# Overtones of a threefold local mode at a cubic site

## The premises

**Student:** A boron atom on a silicon site vibrates in three directions with one frequency. A harmonic oscillator has equally spaced levels, and a dipole linear in the displacement connects neighbouring ones. Why should the overtones have any structure, and why should light reach them?

**Lecturer:** Fix the premises first. The impurity is a particle of mass $M$ in a static potential, with displacement $\mathbf r=(x,y,z)$ along the cube axes. We take its electronic state to be nondegenerate and let it occupy the site without lowering the symmetry. In the diamond structure its four neighbours lie along $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$.

Consider the matrices $R=SP$, where $P$ permutes the axes and $S=\mathrm{diag}(s_x,s_y,s_z)$ with $s_i=\pm1$. Define two signs,

$$\sigma=s_xs_ys_z,\qquad p=\det P .$$

The 24 matrices with $\sigma=1$ permute the four neighbours and form $T_d$, the group of the boron site. All 48 form $O_h$, the group of a site at the centre of a regular octahedron, which includes the inversion. An operation acts on a wavefunction as $\psi(\mathbf r)\to\psi(R^{-1}\mathbf r)$.

**Student:** Those are different groups. Why should one oscillator serve for both?

**Lecturer:** In both, the twofold rotations such as $\mathrm{diag}(1,-1,-1)$ remove the terms $xy$, $yz$, $zx$ from the potential, and the threefold rotations make the coefficients of $x^2$, $y^2$, $z^2$ equal. The harmonic Hamiltonian is therefore

$$H_0=-\frac{\hbar^2}{2M}\nabla^2+\frac12M\omega^2r^2 .$$

Its level with $n$ quanta has energy $(n+\tfrac32)\hbar\omega$ and holds $(n+1)(n+2)/2$ states. Anharmonic terms have the symmetry of the site, so they can split a level into irreducible representations of the site group. We take them weak enough that each eigenstate descends from one level $n$.

Transitions start from the ground state, and $0\to n$ is called the $n$th harmonic. Infrared absorption acts through the electric dipole $\boldsymbol\mu(\mathbf r)$, a polar vector. Raman scattering acts through a symmetric polarisability tensor $\alpha_{ij}(\mathbf r)$. "Allowed" means that symmetry does not force the matrix element to vanish.

## First derivation: characters

**Student:** One quantum has three states, so the direct product for two quanta has nine. You count six.

**Lecturer:** The states are products of creation operators $a_x^\dagger,a_y^\dagger,a_z^\dagger$ acting on the invariant ground state. These operators transform as a vector and commute. The three antisymmetric combinations are the components of $\mathbf a^\dagger\times\mathbf a^\dagger$, which vanish. Level $n$ is thus the space of homogeneous polynomials of degree $n$ in three commuting variables: the symmetrised $n$th power of the vector representation.

To find its character $\chi_n(R)$, choose complex combinations of the operators that diagonalise $R$, with eigenvalues $\lambda_1,\lambda_2,\lambda_3$. A monomial with exponents $j,k,m$ is multiplied by $\lambda_1^j\lambda_2^k\lambda_3^m$, and $\chi_n$ is the sum of these factors over $j+k+m=n$. Multiplying by $t^n$ and summing over $n$ gives three geometric series, for $|t|<1$:

$$\sum_{n=0}^\infty\chi_n(R)\,t^n=\prod_{i=1}^3\frac1{1-\lambda_it}=\frac1{\det(1-tR)} .$$

One matrix from each class of $T_d$ suffices. With $w=e^{2\pi i/3}$, expansion to third order in $t$ gives:

| Class | Eigenvalues | $\det(1-tR)$ | $\chi_1$ | $\chi_2$ | $\chi_3$ |
|---|---|---|---|---|---|
| $E$ | $1,1,1$ | $(1-t)^3$ | 3 | 6 | 10 |
| $8C_3$ | $1,w,w^2$ | $1-t^3$ | 0 | 0 | 1 |
| $3C_2$ | $1,-1,-1$ | $(1-t)(1+t)^2$ | −1 | 2 | −2 |
| $6S_4$ | $-1,i,-i$ | $(1+t)(1+t^2)$ | −1 | 0 | 0 |
| $6\sigma_d$ | $1,1,-1$ | $(1-t)^2(1+t)$ | 1 | 2 | 2 |

**Student:** Five traces hardly describe a ten-dimensional representation.

**Lecturer:** They determine it up to equivalence, by the orthogonality theorem for the characters of a finite group. The irreducible representation $\Gamma$ occurs

$$N_\Gamma=\frac1{24}\sum_{\mathcal C}h_{\mathcal C}\,\chi_\Gamma(\mathcal C)^*\,\chi_n(\mathcal C)$$

times, where $h_{\mathcal C}$ is the size of class $\mathcal C$. The following character table fixes our labels. It also serves for the rotation group $O$, with the classes in brackets.

| | $E$ | $8C_3$ | $3C_2$ | $6S_4$ ($6C_4$) | $6\sigma_d$ ($6C_2'$) |
|---|---|---|---|---|---|
| $A_1$ | 1 | 1 | 1 | 1 | 1 |
| $A_2$ | 1 | 1 | 1 | −1 | −1 |
| $E$ | 2 | −1 | 2 | 0 | 0 |
| $T_1$ | 3 | 0 | −1 | 1 | −1 |
| $T_2$ | 3 | 0 | −1 | −1 | 1 |

The character $\chi_1$ is the row $T_2$. For the overtones the sums, class by class, are:

| $\Gamma$ | $24N_\Gamma$ for $n=2$ | $24N_\Gamma$ for $n=3$ |
|---|---|---|
| $A_1$ | $6+0+6+0+12=24$ | $10+8-6+0+12=24$ |
| $A_2$ | $6+0+6+0-12=0$ | $10+8-6+0-12=0$ |
| $E$ | $12+0+12+0+0=24$ | $20-8-12+0+0=0$ |
| $T_1$ | $18+0-6+0-12=0$ | $30+0+6+0-12=24$ |
| $T_2$ | $18+0-6+0+12=24$ | $30+0+6+0+12=48$ |

Hence in $T_d$ the level $n=2$ is $A_1+E+T_2$, and the level $n=3$ is $A_1+T_1+2T_2$.

**Student:** For $O_h$ there are twice as many operations. Must we start again?

**Lecturer:** No, because $O_h$ is the direct product of $O$ with the inversion group. Replacing $R$ by $-R$ multiplies every monomial of degree $n$ by $(-1)^n$. Even levels are therefore even under inversion, labelled $g$, and odd levels are odd, labelled $u$.

The classes $C_4$ and $C_2'$ consist of the negatives of the matrices in $S_4$ and $\sigma_d$. For even $n$ the five characters are unchanged. For odd $n$ the last two change sign, which exchanges $A_1$ with $A_2$ and $T_1$ with $T_2$. So in $O_h$ the fundamental is $T_{1u}$, the level $n=2$ is $A_{1g}+E_g+T_{2g}$, and the level $n=3$ is $A_{2u}+2T_{1u}+T_{2u}$.

**Student:** That classifies states. It says nothing yet about light.

**Lecturer:** The ground state is totally symmetric, so an operator applied to it produces a state that transforms like the operator. States of inequivalent irreducible representations are orthogonal. A final state must therefore belong to a representation contained in the operator. The dipole transforms like the level $n=1$. A symmetric tensor is the symmetrised square of a vector, so the polarisability transforms like the level $n=2$. Comparing the lists gives the result:

| Site | $n$ | Sublevels | Infrared allowed | Raman allowed |
|---|---|---|---|---|
| $T_d$ | 1 | $T_2$ | $T_2$ | $T_2$ |
| $T_d$ | 2 | $A_1+E+T_2$ | $T_2$ | $A_1,E,T_2$ |
| $T_d$ | 3 | $A_1+T_1+2T_2$ | both $T_2$ | $A_1$, both $T_2$ |
| $O_h$ | 1 | $T_{1u}$ | $T_{1u}$ | none |
| $O_h$ | 2 | $A_{1g}+E_g+T_{2g}$ | none | $A_{1g},E_g,T_{2g}$ |
| $O_h$ | 3 | $A_{2u}+2T_{1u}+T_{2u}$ | both $T_{1u}$ | none |

## Second derivation: building the states

**Student:** I had to take the character table on trust, and I have not seen one wavefunction. Can you get the result without traces?

**Lecturer:** Separate $H_0$ in Cartesian coordinates. Its eigenstates are

$$|jkm\rangle=\phi_j(x)\,\phi_k(y)\,\phi_m(z),\qquad j+k+m=n,$$

where the one-dimensional oscillator function $\phi_j$ has parity $(-1)^j$. A sign change $S$ multiplies this state by $s_x^js_y^ks_z^m$, and a permutation $P$ rearranges the three labels. States whose labels are rearrangements of each other therefore span an invariant subspace. For $n=2$ the families are $\{200\}$ and $\{110\}$. For $n=3$ they are $\{300\}$, $\{210\}$ and $\{111\}$.

We name the pieces by the way $R$ acts on them:

| Action of $R$ | Name in $T_d$ | Name in $O_h$ |
|---|---|---|
| factor 1 | $A_1$ | $A_{1g}$ |
| factor $\sigma$ | $A_1$ | $A_{2u}$ |
| $P$ on three coefficients of zero sum | $E$ | $E_g$ |
| matrix $R$ | $T_2$ | $T_{1u}$ |
| matrix $\sigma R$ | $T_2$ | $T_{2g}$ |
| matrix $pR$ | $T_1$ | $T_{2u}$ |

These are the same labels as before, since proper rotations have $\sigma=p$, while the inversion has $\sigma=-1$ and $p=1$.

**Student:** Naming a subspace does not make it irreducible.

**Lecturer:** Take any of the three triplets. The twofold rotations about the axes and the threefold rotations have $\sigma=p=1$, so they act by $R$ itself. Half the sum of the identity and a twofold rotation projects onto one basis vector, and the three projectors add to the identity. A nonzero invariant subspace thus contains a basis vector, and the threefold rotation supplies the other two.

A matrix commuting with those rotations is diagonal with equal entries. No change of basis can therefore turn one of $R$, $\sigma R$, $pR$ into another, unless their signs agree throughout the group.

In the doublet, a threefold rotation has two eigenvectors with the distinct eigenvalues $w$ and $w^2$. Exchanging two axes exchanges these eigenvectors, so the doublet is irreducible too.

**Student:** Then do the six states with two quanta.

**Lecturer:** Sign changes leave $|200\rangle$, $|020\rangle$, $|002\rangle$ alone, and permutations rearrange them. The sum

$$\frac{|200\rangle+|020\rangle+|002\rangle}{\sqrt3}$$

is invariant, which gives $A_1$ or $A_{1g}$. The combinations with zero coefficient sum,

$$\frac{|200\rangle-|020\rangle}{\sqrt2},\qquad\frac{2|002\rangle-|200\rangle-|020\rangle}{\sqrt6},$$

give $E$ or $E_g$.

The states $|011\rangle$, $|101\rangle$, $|110\rangle$ are permuted like $x,y,z$, if each is named after its unexcited axis. The first takes the factor $s_ys_z=\sigma s_x$, and the others follow cyclically. The triplet transforms by $\sigma R$, so it is $T_2$ or $T_{2g}$. In $T_d$, where $\sigma=1$, these two-quantum states transform just as the dipole does.

**Student:** And the ten with three quanta? One family has six members, which is too many for any entry in your list.

**Lecturer:** That family splits in two. Define

$$|x,\pm\rangle=\frac{|120\rangle\pm|102\rangle}{\sqrt2},\quad|y,\pm\rangle=\frac{|012\rangle\pm|210\rangle}{\sqrt2},\quad|z,\pm\rangle=\frac{|201\rangle\pm|021\rangle}{\sqrt2}.$$

Sign changes multiply them by $s_x,s_y,s_z$, and threefold rotations permute them cyclically. The exchange $y\leftrightarrow z$ sends $|x,\pm\rangle$ to $\pm|x,\pm\rangle$ and $|y,\pm\rangle$ to $\pm|z,\pm\rangle$. The plus triplet therefore transforms by $R$ and the minus triplet by $pR$.

The states $|300\rangle$, $|030\rangle$, $|003\rangle$ transform by $R$, and $|111\rangle$ takes the factor $\sigma$. Altogether we have $\sigma$ once, $R$ twice and $pR$ once. That is $A_1+T_1+2T_2$ in $T_d$ and $A_{2u}+2T_{1u}+T_{2u}$ in $O_h$, as the characters gave.

**Student:** You still need the selection rules, and you may not borrow them.

**Lecturer:** The state $\mu_x|000\rangle$ takes the factor $s_x$ under sign changes and is even under $y\leftrightarrow z$. A final state must share both properties to overlap with it.

In $O_h$ the three signs are independent, so $j$ must be odd and $k,m$ even. Then $n$ is odd, and the second harmonic is infrared forbidden. In $T_d$ we have $s_x=s_ys_z$, which also admits even $j$ with odd $k,m$. This lets in $|011\rangle$. For $n=3$, both groups admit $|300\rangle$ and $|x,+\rangle$, while $|x,-\rangle$ is odd under the exchange and is excluded.

For Raman scattering, the diagonal components of $\alpha$ transform like the family $\{200\}$, and the off-diagonal ones like $\{110\}$. All three sublevels of $n=2$ are thus allowed in both groups. In $O_h$, $\alpha$ is even under inversion and cannot reach odd $n$. In $T_d$, its trace reaches $|111\rangle$, and $\alpha_{yz}$ reaches the same states as $\mu_x$. Anharmonic eigenstates keep these transformation properties, so the rules carry over to them.

## Splitting and strength in a model

**Student:** Allowed is not the same as present. Show me a term that splits the level and gives the second harmonic some strength.

**Lecturer:** A monomial survives the sign changes of $T_d$ when its exponents are all even or all odd. Adding the permutations, the anharmonic potential through fourth order and the dipole through second order are

$$V=Kxyz+C_1(x^4+y^4+z^4)+C_2(x^2y^2+y^2z^2+z^2x^2),$$

$$\mu_x=qx+\eta\,yz,$$

with $\mu_y$ and $\mu_z$ following cyclically. In $O_h$, inversion forces $K=\eta=0$. Write $x=x_0(a_x+a_x^\dagger)$ and define

$$x_0=\sqrt{\frac{\hbar}{2M\omega}},\qquad g=\frac{Kx_0^3}{\hbar\omega},\qquad c_i=\frac{C_ix_0^4}{\hbar\omega}.$$

We use perturbation theory, counting $c_i$ as of order $g^2$ and measuring energies in units of $\hbar\omega$. The cubic term changes each label by one, with squared amplitude $j+1$ for a rise and $j$ for a fall. Its second-order diagonal element is

$$g^2\left[\frac{jkm-(j+1)(k+1)(m+1)}3+\sum_{\rm cyc}\big((j+1)km-j(k+1)(m+1)\big)\right]=-\frac{g^2}3\big[4(jk+km+mj)+4n+1\big].$$

The quartic terms add

$$c_1\sum_{\rm cyc}(6j^2+6j+3)+c_2\sum_{\rm cyc}(2j+1)(2k+1).$$

Any two members of $\{200\}$ are also coupled, by $2c_2$ directly and by $-2g^2$ through $|111\rangle$. This coupling enters the $A_1$ energy with weight 2 and the $E$ energy with weight $-1$. Subtracting the ground-state shift gives the transition energies

$$\begin{aligned}
\varepsilon_1(T_2)&=1+12c_1+4c_2-\tfrac43g^2,\\
\varepsilon_2(A_1)&=2+36c_1+12c_2-\tfrac{20}3g^2,\\
\varepsilon_2(E)&=2+36c_1+6c_2-\tfrac23g^2,\\
\varepsilon_2(T_2)&=2+24c_1+12c_2-4g^2.
\end{aligned}$$

**Student:** That gives three energies. Where does the absorption come from?

**Lecturer:** To first order in $g$, the perturbed states are

$$|000\rangle'=|000\rangle-\tfrac g3|111\rangle,$$

$$|011\rangle'=|011\rangle+g\left(|100\rangle-\sqrt2\,|120\rangle-\sqrt2\,|102\rangle-\tfrac23|122\rangle\right).$$

In the matrix element of $qx$, the admixture of $|100\rangle$ contributes $gqx_0$ and that of $|111\rangle$ contributes $-gqx_0/3$. Including the quadratic dipole,

$${}'\langle011|\mu_x|000\rangle'=\tfrac23gqx_0+\eta x_0^2 .$$

The fundamental has the amplitude $qx_0$. Define the strength $I_n$ as the transition frequency times the squared amplitude. To leading order,

$$\frac{I_2}{I_1}=2\left(\frac23g+\frac{\eta x_0}q\right)^2 .$$

Both terms vanish in $O_h$. In $T_d$ they cancel when $\eta x_0/q=-2g/3$, so an allowed line can still have zero strength at this order.

**Student:** What does that give for an atom as light as boron?

**Lecturer:** Take $M=$ 11 amu. Assume a harmonic wavenumber of 600 cm⁻¹, chosen above the compiled transverse optical value for silicon, 517 cm⁻¹ (300 K, Ioffe Institute). Assume also $K=$ 20 eV/Å³, $C_1=$ 2 eV/Å⁴, $C_2=$ 4 eV/Å⁴ and $\eta=0$. The results belong to this model of the boron site.

Then $x_0=$ 0.0505 Å and $g=$ 0.0347. The fundamental lies at 601.1 cm⁻¹. The second harmonic has $A_1$ at 1201.5 cm⁻¹, $T_2$ at 1202.2 cm⁻¹ and $E$ at 1204.6 cm⁻¹. All three are Raman allowed. The middle one absorbs in the infrared, with $I_2/I_1=8g^2/9=$ 0.00107.

The three transition energies $\varepsilon_2$ fall at different rates with $g^2$, so their order depends on $K$, as the plot shows for the same mass and harmonic wavenumber, with $C_1=$ 2 eV/Å⁴ and $C_2=$ 4 eV/Å⁴. At $K=0$, the value required in $O_h$, $A_1$ lies highest, while $E$ and $T_2$ coincide only because our choice $C_2=2C_1$ makes the quartic term isotropic. The cubic term separates these two and pushes $A_1$ below both before $K$ reaches the assumed 20 eV/Å³.

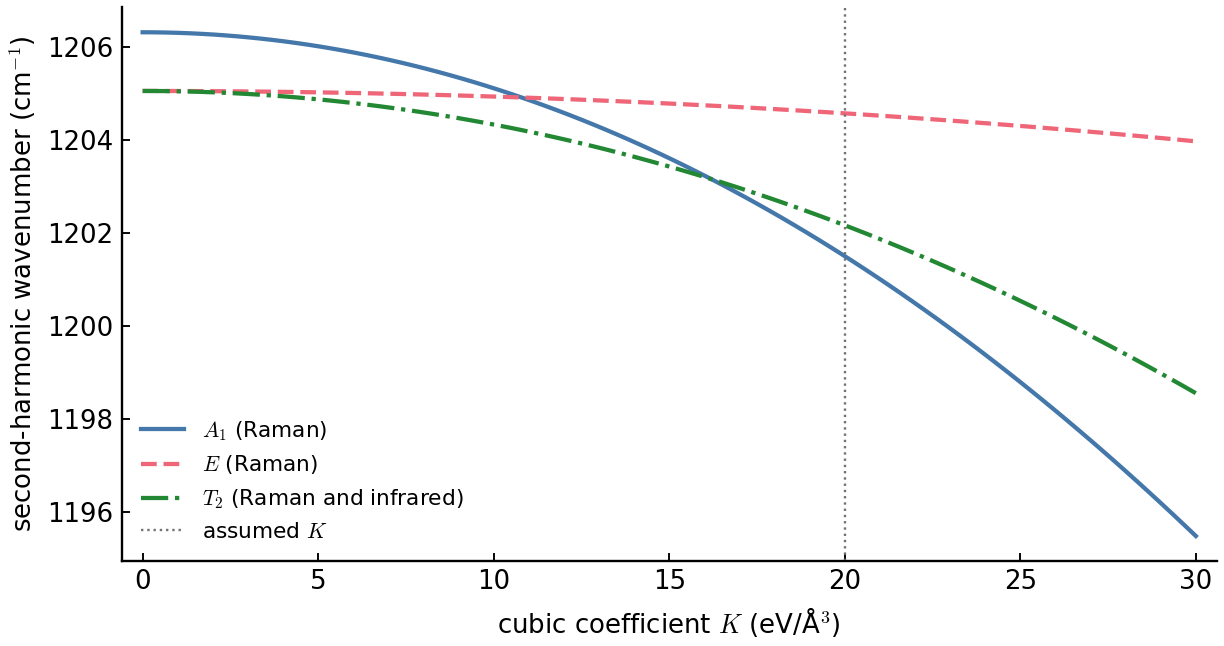

## What each route assumes

**Student:** The two routes agree, but they might share a wrong premise. What is common to them?

**Lecturer:** Both assume the full site symmetry, a nondegenerate electronic state and three coordinates that transform as a vector. Both treat this triplet apart from the other lattice modes, with anharmonicity weak enough for $n$ to label the levels. Both start transitions from the ground state and use the electric dipole and a symmetric polarisability. Their agreement checks the reduction and leaves these premises untested.

The last premise matters for the $T_1$ sublevel of $n=3$ in $T_d$, which is forbidden in both spectra. An antisymmetric part of $\alpha$ would transform as an axial vector, by $(\det R)R=pR$, and would make $T_1$ Raman allowed.

**Student:** What does the first route need beyond that?

**Lecturer:** It needs commuting creation operators, the orthogonality theorem and the character table. Its input is the set of eigenvalues of one matrix per class, so it uses no particular axes or wavefunctions. It delivers multiplicities and selection rules for any $n$, but no energies or amplitudes.

**Student:** And the second?

**Lecturer:** It needs the product form of the oscillator states, their parities, and axes in which every operation is a signed permutation. It proves irreducibility directly and supplies basis states. It leaves open how the two equivalent triplets of $n=3$ mix, because any orthogonal combination of them transforms in the same way.

The energies and the strength ratio require more: the truncated expansions of $V$ and $\boldsymbol\mu$, and low-order perturbation theory. Their numerical values also require the assumed coefficients.

**Student:** Both routes also froze the neighbours. If the silicon atoms move with the boron, does the classification fail?

**Lecturer:** Let $x,y,z$ be three degenerate normal coordinates of the impurity and its neighbours, transforming as a vector, and let $M$ be their effective mass. Then $H_0$ and the action of $R$ keep their form, and both derivations go through unchanged. The second harmonic is $A_1+E+T_2$ at a $T_d$ site, with one infrared-allowed component. At an $O_h$ site it is $A_{1g}+E_g+T_{2g}$, Raman allowed and infrared forbidden.